# Telegraph noise through adjacent averaging windows: margin comments

**The line under comment.** The output transistor of a CCD carries one trap that switches the output between two levels. Referred to the input, the levels differ by a step of $a$ electrons. Let $s^2$ be the variance of this telegraph signal and $\tau$ its relaxation time. The signal is averaged over two adjacent windows of length $T$ and the first average is subtracted from the second. With $u=T/\tau$, the difference $D$ has the variance

$$\operatorname{Var}D=\frac{2s^2}{u^2}\left[2u-3+4e^{-u}-e^{-2u}\right].$$

At fixed $s^2$ it is greatest at $u=$ 1.89.

## Comments on the symbols

**1. "Relaxation time".** The time $\tau$ is not a mean dwell time. Let the mean stays in the low and high levels be $t_L$ and $t_H$, so that the switching rates are $1/t_L$ upward and $1/t_H$ downward. The probability $P(t)$ of finding the high level obeys

$$\frac{dP}{dt}=\frac{1-P}{t_L}-\frac{P}{t_H}=-\frac{P-p}{\tau},\qquad \frac1\tau=\frac1{t_L}+\frac1{t_H},\qquad p=\frac{\tau}{t_L}.$$

The rates add, so $\tau$ is shorter than either dwell time. For equal dwell times it is half of one.

**2. "Variance $s^2$".** In the stationary state the high level has probability $p$ and the low level $1-p=\tau/t_H$. Two levels a distance $a$ apart then give

$$s^2=a^2p(1-p).$$

The step $a$ is a peak-to-peak quantity. The root-mean-square value $s$ is at most $a/2$, and reaches it at $p=1/2$.

**3. "Difference of averages".** Write $y(t)$ for the signal minus its mean. The convention for the windows is

$$A_1=\frac1T\int_0^T y\,dt,\qquad A_2=\frac1T\int_T^{2T}y\,dt,\qquad D=A_2-A_1.$$

The mean level cancels in $D$. A signal packet that arrives at the boundary $t=T$ adds a constant to $D$ and leaves its variance unchanged, provided that the packet has a fixed size and does not alter the switching rates. Below, $q$ stands for $e^{-u}$.

## First derivation: sum the covariances

**4. "The covariance is exponential".** If the signal is high at time $t$, the equation in comment 1 starts from $P=1$. After a lag $\theta\ge 0$ the probability of the high level is $p+(1-p)e^{-\theta/\tau}$. The probability of finding the high level at both times is $p$ times this. Subtract $p^2$ and multiply by $a^2$:

$$C(\theta)=a^2p(1-p)e^{-\theta/\tau}=s^2e^{-\theta/\tau}.$$

Stationarity makes $C$ even in the lag, so $\theta$ becomes $|\theta|$ for either order of the two times.

**5. "One average has the variance…".** The variance of $A_1$ is a double integral of $C(t-t')$ over a square of side $T$. Pairs of times with separation $\theta$ lie on two lines, one for each order, and each line contributes the weight $T-\theta$. Hence

$$\operatorname{Var}A_1=\frac{2s^2}{T^2}\int_0^T(T-\theta)e^{-\theta/\tau}\,d\theta
=\frac{2s^2}{u^2}\int_0^u(u-z)e^{-z}\,dz.$$

The two parts of the last integral are $u(1-q)$ and $-[1-(1+u)q]$. The terms in $uq$ cancel, and

$$\operatorname{Var}A_1=\frac{2s^2}{u^2}(u-1+q).$$

By stationarity $A_2$ has the same variance.

**6. "The windows are correlated".** Take $t$ in the first window and $t'$ in the second. Their separation splits at the boundary:

$$t'-t=(T-t)+(t'-T).$$

Both brackets are non-negative, so no absolute value is needed. The exponential factorises, and each factor integrates to $\tau(1-q)$:

$$\operatorname{Cov}(A_1,A_2)=\frac{s^2}{T^2}\,\tau^2(1-q)^2=\frac{s^2}{u^2}(1-q)^2.$$

This is positive, so the variance of the difference is smaller than the sum of the two variances.

**7. "Hence the result".** For a difference, the covariance enters twice with a minus sign:

$$\operatorname{Var}D=2\operatorname{Var}A_1-2\operatorname{Cov}(A_1,A_2)
=\frac{s^2}{u^2}\left[4(u-1+q)-2(1-q)^2\right].$$

Expansion of the square gives $4u-6+8q-2q^2$ in the bracket. Taking out a factor 2 gives the stated line.

## Second derivation: sum the surprises

This route does not use the two-time covariance. It splits the signal into a predictable decay and uncorrelated increments, and then adds the variances of those increments.

**8. "The unpredictable part".** Given the past up to $t$, the expected change of $y$ in a short interval $dt$ is $-y\,dt/\tau$, by the rate equation of comment 1. Define the surprise

$$dM=dy+\frac{y}{\tau}\,dt.$$

Its expectation, given the past, is zero. An earlier surprise belongs to that past, so the product of two surprises from different intervals averages to zero. The same argument makes every later surprise uncorrelated with $y(0)$.

**9. "The size of a surprise".** In the interval $dt$ the change $dy$ is $0$ or $\pm a$, up to events of probability of order $dt^2$. To first order in $dt$, the mean square of $dM$ is therefore $a^2$ times the probability of a switch:

$$E[dM^2]=a^2\left(\frac{1-p}{t_L}+\frac{p}{t_H}\right)dt
=\frac{2a^2p(1-p)}{\tau}\,dt=\frac{2s^2}{\tau}\,dt.$$

The middle step uses $1/t_L=p/\tau$ and $1/t_H=(1-p)/\tau$. The omitted terms are of order $dt^2$. There are $2T/dt$ intervals, so the sum of these terms vanishes as $dt\to0$.

**10. "Each surprise acts later too".** Solving the equation in comment 8 for $y$ gives

$$y(t)=y(0)e^{-t/\tau}+\int_0^t e^{-(t-v)/\tau}\,dM(v).$$

Insert this in $D$ and exchange the order of integration. Then

$$D=K(0)\,y(0)+\int_0^{2T}K(v)\,dM(v),$$

where $K(v)$ is the total effect on $D$ of a unit surprise at time $v$, followed by its decay.

**11. "The weight in the second window".** Let $r$ be the time from the surprise to the end of its own window, in units of $\tau$. A surprise in the second window affects $A_2$ for the rest of that window:

$$K=\frac1u\int_0^r e^{-z}\,dz=\frac{1-e^{-r}}{u}.$$

**12. "The weight in the first window".** A surprise in the first window enters $A_1$ with a minus sign. What survives to the boundary, a fraction $e^{-r}$, then enters $A_2$ through a whole window:

$$K=\frac1u\left[-(1-e^{-r})+e^{-r}(1-q)\right]=\frac{-1+(2-q)e^{-r}}{u}.$$

At the start of the first window $r=u$ and $e^{-r}=q$, so

$$K(0)=\frac{-1+2q-q^2}{u}=-\frac{(1-q)^2}{u}.$$

**13. "Add the variances".** The initial value and the surprises are uncorrelated, so their variances add. With $dv=\tau\,dr$ in magnitude, the factor $1/\tau$ of comment 9 cancels:

$$\frac{u^2}{s^2}\operatorname{Var}D=(1-q)^4+2\int_0^u(1-e^{-r})^2dr+2\int_0^u\left[1-(2-q)e^{-r}\right]^2dr.$$

The two integrals are

$$u-2(1-q)+\tfrac12(1-q^2)$$

and

$$u-2(2-q)(1-q)+\tfrac12(2-q)^2(1-q^2).$$

Twice their sum is

$$4u-4(1-q)(3-q)+(1-q^2)(5-4q+q^2).$$

In powers of $q$ this equals $4u-7+12q-8q^2+4q^3-q^4$. The initial term is $1-4q+6q^2-4q^3+q^4$. The cubic and quartic terms cancel, and the total is

$$4u-6+8q-2q^2.$$

Division by $u^2$ and multiplication by $s^2$ gives the stated line again.

## Comments on the maximum

**14. "Small at both ends".** Expansion of the bracket in the stated line begins with $\tfrac23u^3$, because the constant, linear and quadratic terms cancel. Therefore

$$\operatorname{Var}D\to\tfrac43us^2\quad(u\to0),\qquad \operatorname{Var}D\to\frac{4s^2}{u}\quad(u\to\infty).$$

The first limit has a direct reading. For $T\ll\tau$, a single switch at time $t$ changes $D$ from zero to $\pm a$ times a triangle, which rises from 0 to 1 across the first window and falls to 0 across the second. The square of the triangle integrates to $2T/3$. Multiplication by the surprise rate $2s^2/\tau$ gives $\tfrac43us^2$. In the second limit, the two averages contribute $2s^2/u$ each, and their covariance falls faster, as $s^2/u^2$.

**15. "Greatest at…".** Write $B$ for the bracket in the stated line. Its derivative is $2(1-q)^2$, so

$$\frac{d}{du}\frac{2B}{u^2}=\frac{4}{u^3}H(u),\qquad H(u)=u(1-q)^2-B.$$

A stationary point needs $H=0$, or

$$3-u-(4+2u)e^{-u}+(1+u)e^{-2u}=0.$$

To count its positive roots, differentiate once more:

$$H'(u)=e^{-u}(1-e^{-u})(2u+1-e^u).$$

The last factor is concave, vanishes at $u=0$ with slope 1, and tends to $-\infty$. It is thus positive up to one point and negative beyond it. Since $H(0)=0$, the function $H$ first rises and then falls, and it tends to $-\infty$. It has one positive root, $u_*=$ 1.893, where the slope of the variance changes from positive to negative. This root is the global maximum.

The variance has a single peak, at the marked $u_*$. The figure shows $\operatorname{Var}D/s^2$ against $u$ at fixed $s^2$, together with the smaller of the two limiting forms of comment 14. The full result approaches these limits at both ends and stays well below them around the peak.

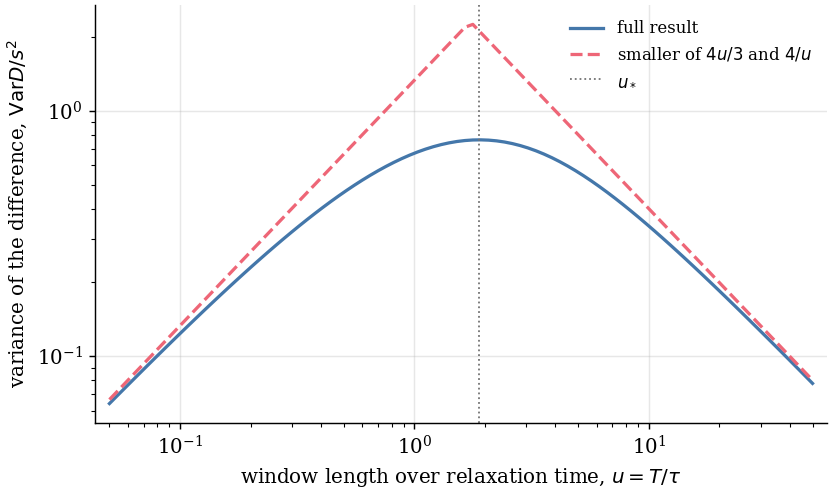

**16. "The height of the peak".** At the root $B=u_*(1-e^{-u_*})^2$, which shortens the result to

$$\operatorname{Var}D_{\max}=\frac{2s^2(1-e^{-u_*})^2}{u_*}.$$

The coefficient of $s^2$ is 0.762.

## Comments on a CCD example

**17. "A step of 3 electrons".** Let the step be 3 electrons and each window 2 µs. Take a model trap with assumed mean stays of 3 µs in the low level and 1.5 µs in the high level. The formulas above give:

| Quantity | Value |
|---|---|
| relaxation time $\tau$ | 1 µs |
| probability $p$ of the high level | 0.333 |
| signal deviation $s$ | 1.41 electrons |
| ratio $u=T/\tau$ | 2 |
| correlation coefficient of $A_1$ and $A_2$ | 0.329 |
| standard deviation of $D$ | 1.23 electrons |

**18. "The worst trap for these windows".** The fraction $p$ and the time $\tau$ can be varied independently. For a fixed step the largest variance therefore combines $p=1/2$ with $u=u_*$. This means $\tau=$ 1.06 µs, or two equal dwell times of 2.11 µs. The standard deviation of $D$ is then 1.31 electrons. Within the model, no single trap with this step exceeds it at this window length.

**19. "Variance, not distribution".** If the signal stays at one level through both windows, $D$ is exactly zero. The probability of this is

$$P_0=(1-p)e^{-2T/t_L}+p\,e^{-2T/t_H},$$

which is 0.199 for the model trap. A Gaussian variable of non-zero variance has no such finite probability at a single value, so $D$ is not Gaussian. Moreover, both averages lie between the two levels, so $|D|\le a$.

## What each route assumes

**20. Common premises.** Both routes take two windows of equal length and uniform weight, with no gap between them. Both obtain $\tau$ and $s^2$ from constant switching rates and a stationary trap.

**21. The covariance route.** After comment 4, this route uses one property of the signal: a stationary covariance $s^2e^{-|\theta|/\tau}$. It does not use the number of levels. Any signal with this covariance has the same $\operatorname{Var}D$, whatever its distribution.

**22. The surprise route.** This route uses the switching process itself. The chance of a switch must depend on the present level and not on how long that level has lasted; this makes the surprises uncorrelated. Stationarity enters twice, in the variance $s^2$ of $y(0)$ and in the constant surprise rate $2s^2/\tau$. The two-time covariance is never evaluated, so the agreement of comments 7 and 13 checks the integrals of each route against the other.